Appendix. Parameters of an accidental predissociation from the shifts and widths of a Rydberg level

A.1 Model and data

A level with no coupling of its own to a dissociation continuum acquires a width when it mixes with a level that has one. This accidental, or indirect, predissociation is treated here for a model diatomic molecule patterned on the process gas CO. Level 1 is a ¹Σ⁺ Rydberg level with no width of its own; radiative decay is left out. Level 2 is one component of a bound triplet level with the same rotational quantum number J and parity. It decays into a continuum, taken to be flat, which gives it a width Γ₂. A spin–orbit element H, made real and positive by the choice of phases, couples the two levels. H and Γ₂ are taken to be independent of J.

Energies and widths are in cm⁻¹. An eigenvalue E − iΓ/2 belongs to a state whose population decays as exp(−2πcΓt), so Γ is a full width. For each J the effective Hamiltonian is the 2 × 2 matrix with

M₁₁ = E₁,  M₂₂ = E₂ − iΓ₂/2,  M₁₂ = M₂₁ = H.  (A1)

Both levels are rigid rotors. With x = J(J + 1) their detuning is

Δ = E₁ − E₂ = β(x − x₀),  (A2)

where β is the difference of the rotational constants and x₀ marks the crossing.

The table gives the shift S = E − E₁ and the width Γ of the narrower eigenstate, with E₁(J) taken as known. The values were made for this exercise and rounded as data are; they are not measurements on CO. Their errors are independent, with standard deviation σ₀ = 0.005 cm⁻¹ for each S and 2σ₀ for each Γ.

J    S (cm⁻¹)    Γ (cm⁻¹)
3    -0.566    0.341
4    -0.894    0.885
5    1.420    2.101
6    0.619    0.404

The problem is to find H, Γ₂, β and x₀ with their errors, and to decide whether the two eigenstates remain split in energy at Δ = 0. The rows J = 4 and 5 serve for the inversion, the other two for a test.

A.2 Eigenvalues

Put z = S − iΓ/2 and D = Δ + iΓ₂/2. The secular equation of (A1) is

z(z + D) = H².  (A3)

Its roots have the sum −D and the product −H². The imaginary part of the sum gives Γ₊ + Γ₋ = Γ₂: the two eigenstates share the width of the triplet. Division of (A3) by z gives

D = H²/z − z.  (A4)

Write 1/z = v + iu/2, with v = S/|z|² and u = Γ/|z|². The real and imaginary parts of (A4) are then

Δ = H²v − S,  Γ₂ = Γ + H²u.  (A5)

The eigenvector has the amplitude ratio c₂/c₁ = z/H and hence the triplet weight w = |z|²/(|z|² + H²), so the second relation reads Γ = wΓ₂. Since the moduli of the roots multiply to H², the root of smaller modulus has w ≤ 1/2 and is the narrower one. With the principal square root it is

z = 2H²/{D[1 + √(1 + 4H²/D²)]}.  (A6)

For Γ₂ ≪ H the eigenvectors tend to those of the real matrix, and

Γ ≈ Γ₂ sin²θ,  tan 2θ = 2H/|Δ|,  0 < θ ≤ π/4.  (A7)

For weak coupling, H ≪ |D|, (A6) becomes z ≈ H²/D, or

S ≈ H²Δ/(Δ² + Γ₂²/4),  Γ ≈ H²Γ₂/(Δ² + Γ₂²/4).  (A8)

At Δ = 0 the roots are H[−iρ ± √(1 − ρ²)], where ρ = Γ₂/(4H). For ρ < 1 the eigenstates are split by 2H√(1 − ρ²), and each has the width Γ₂/2. The splitting closes at Γ₂ = 4H. For ρ > 1 the narrower state has Γ = 2H[ρ − √(ρ² − 1)], which falls as Γ₂ grows at fixed H and approaches 4H²/Γ₂ for ρ ≫ 1.

A.3 Inversion

The expressions (A8) are unchanged when H², Γ₂ and β are multiplied by a common factor, so they cannot fix these three separately. The inversion therefore starts from (A5), which is linear in H², Γ₂ and Δ, with coefficients u and v given by the data.

Let a denote J = 4 and b denote J = 5, and put g = Γ(b) − Γ(a). The second relation of (A5), written for both rows, gives

H² = g/[u(a) − u(b)],  Γ₂ = Γ(a) + H²u(a).  (A9)

The solution is unique if u(a) ≠ u(b), and H² is positive if the wider of the two levels has the smaller u. The data meet both conditions, with g = 1.216 cm⁻¹, u(a) = 0.8894 cm and u(b) = 0.6734 cm. They yield H = 2.37 cm⁻¹ and Γ₂ = 5.89 cm⁻¹, and so the triplet weights w(a) = 0.150 and w(b) = 0.357.

The first relation of (A5) now gives Δ(a) = -4.16 cm⁻¹ and Δ(b) = 1.14 cm⁻¹. From (A2),

β = [Δ(b) − Δ(a)]/[x(b) − x(a)],  x₀ = x(a) − Δ(a)/β,  (A10)

so that β = 0.531 cm⁻¹ and x₀ = 27.85.

With these four parameters (A6) predicts S = -0.572 cm⁻¹ and Γ = 0.353 cm⁻¹ for J = 3, and S = 0.622 cm⁻¹ and Γ = 0.419 cm⁻¹ for J = 6. Each prediction differs from the unused datum by less than twice that datum's standard deviation.

How does the width vary through the crossing, and would the weak-coupling form describe it? The figure shows Γ against x, treated as continuous, with H = 2.37 cm⁻¹, Γ₂ = 5.89 cm⁻¹ and β = 0.531 cm⁻¹ held fixed: the curve from (A6) passes through the rows J = 4 and 5 by construction, meets the two test rows closely, and rises to a cusp of height Γ₂/2 at x₀ = 27.85. With the same parameters (A8) overestimates all four widths and peaks at 4H²/Γ₂ = 3.82 cm⁻¹ instead of 2.95 cm⁻¹.

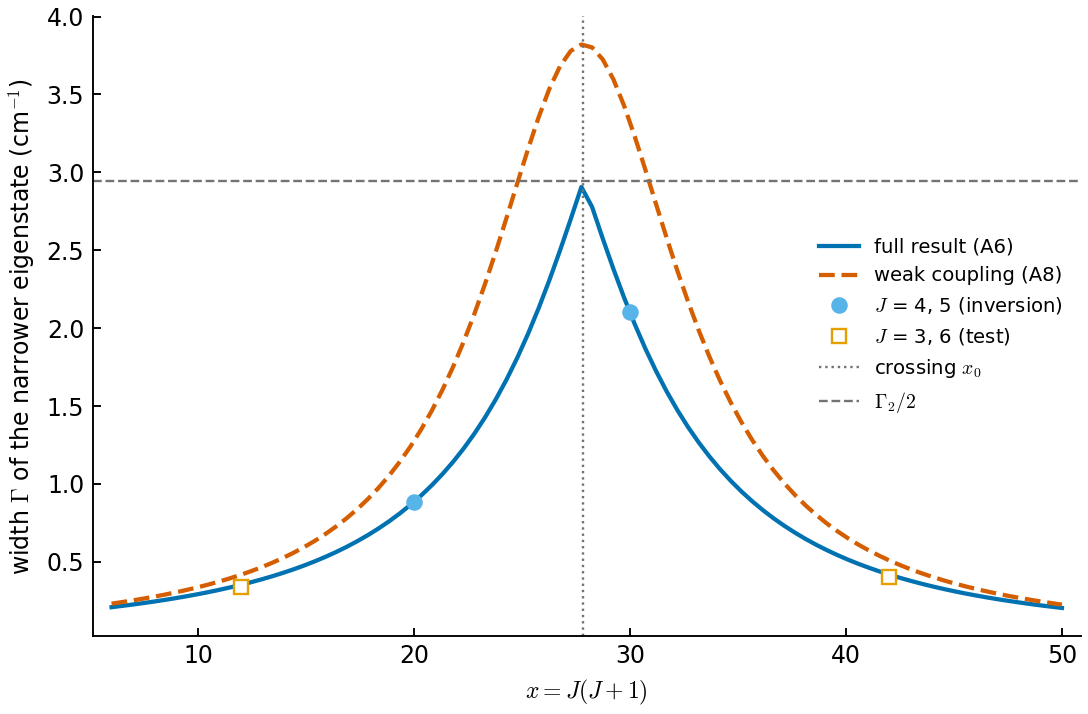

A.4 Propagation of errors

Errors are carried to first order, and σ(y) denotes the standard deviation of y. Variation of (A4) gives

δD = δ(H²)/z − A δz,  A = 1 + H²/z².

The real and imaginary parts of δz = δS − iδΓ/2 are uncorrelated and have the same variance σ₀². Multiplication by −A rotates and stretches this isotropic error. In −A δz = ε + iη the real quantities ε and η are therefore uncorrelated too, each with standard deviation s = |A|σ₀. Here s(a) = 0.032 cm⁻¹ and s(b) = 0.012 cm⁻¹. For each row

δΔ = v δ(H²) + ε,  δΓ₂ = u δ(H²) + 2η.  (A11)

Solving the second relation for the two rows, with u = Γ₂(1 − w)/H², gives

δH/H = [η(b) − η(a)]/g,
δΓ₂/Γ₂ = 2{[1 − w(a)]η(b) − [1 − w(b)]η(a)}/g,
δρ/ρ = {[1 − 2w(a)]η(b) − [1 − 2w(b)]η(a)}/g.  (A12)

The third line is the second minus the first. Because η(a) and η(b) are independent, their contributions add in quadrature; for example, σ(H)/H = √[s(a)² + s(b)²]/|g|. The relative errors are 2.8% for H, 3.7% for Γ₂ and 1.0% for ρ. The first two lines of (A12) have the correlation coefficient 1.00, and their errors partly cancel in ρ, which is better determined than either H or Γ₂.

The error δ(H²) contains the η and not the ε, so the terms of δΔ in (A11) are uncorrelated. Put f = [x₀ − x(a)]/[x(b) − x(a)]. Variation of (A10) gives −β δx₀ = (1 − f)δΔ(a) + f δΔ(b), and with σ(H²) = 2Hσ(H),

σ(β)² = {[v(b) − v(a)]²σ(H²)² + s(a)² + s(b)²}/[x(b) − x(a)]²,
σ(x₀)² = {[(1 − f)v(a) + f v(b)]²σ(H²)² + (1 − f)²s(a)² + f²s(b)²}/β².  (A13)

The triangle inequality gives |A| ≥ H²/|z|² − 1 = 1/w − 2, and hence σ(H)/H ≥ σ₀[1/w(a) − 2]/|g|. At fixed σ₀ and g this bound diverges as the triplet weight goes to zero, the limit in which (A8) leaves the scale undetermined.

An error δE₁ common to both reference energies changes each z by −δE₁, so that η = δE₁ Im A and

δH/H = δE₁ [Im A(b) − Im A(a)]/g.  (A14)

Reference energies too high by σ₀ would raise the inferred H by 2.6%.

A.5 Result

With E₁ known, the parameters of the model are

H = 2.37 ± 0.07 cm⁻¹,
Γ₂ = 5.89 ± 0.22 cm⁻¹,
β = 0.531 ± 0.042 cm⁻¹,
x₀ = 27.85 ± 0.10,
ρ = 0.621 ± 0.006.

The unmixed triplet has the lifetime 1/(2πcΓ₂) = 0.90 ps, and the unperturbed levels cross between J = 4 and J = 5. The ratio ρ lies more than ten standard deviations below 1, so the eigenstates remain split at Δ = 0, by 3.72 cm⁻¹. By the sum of the roots of (A3), the broader eigenstate at J = 5 has the shift −Δ − S = -2.56 cm⁻¹ and the width Γ₂ − Γ = 3.79 cm⁻¹.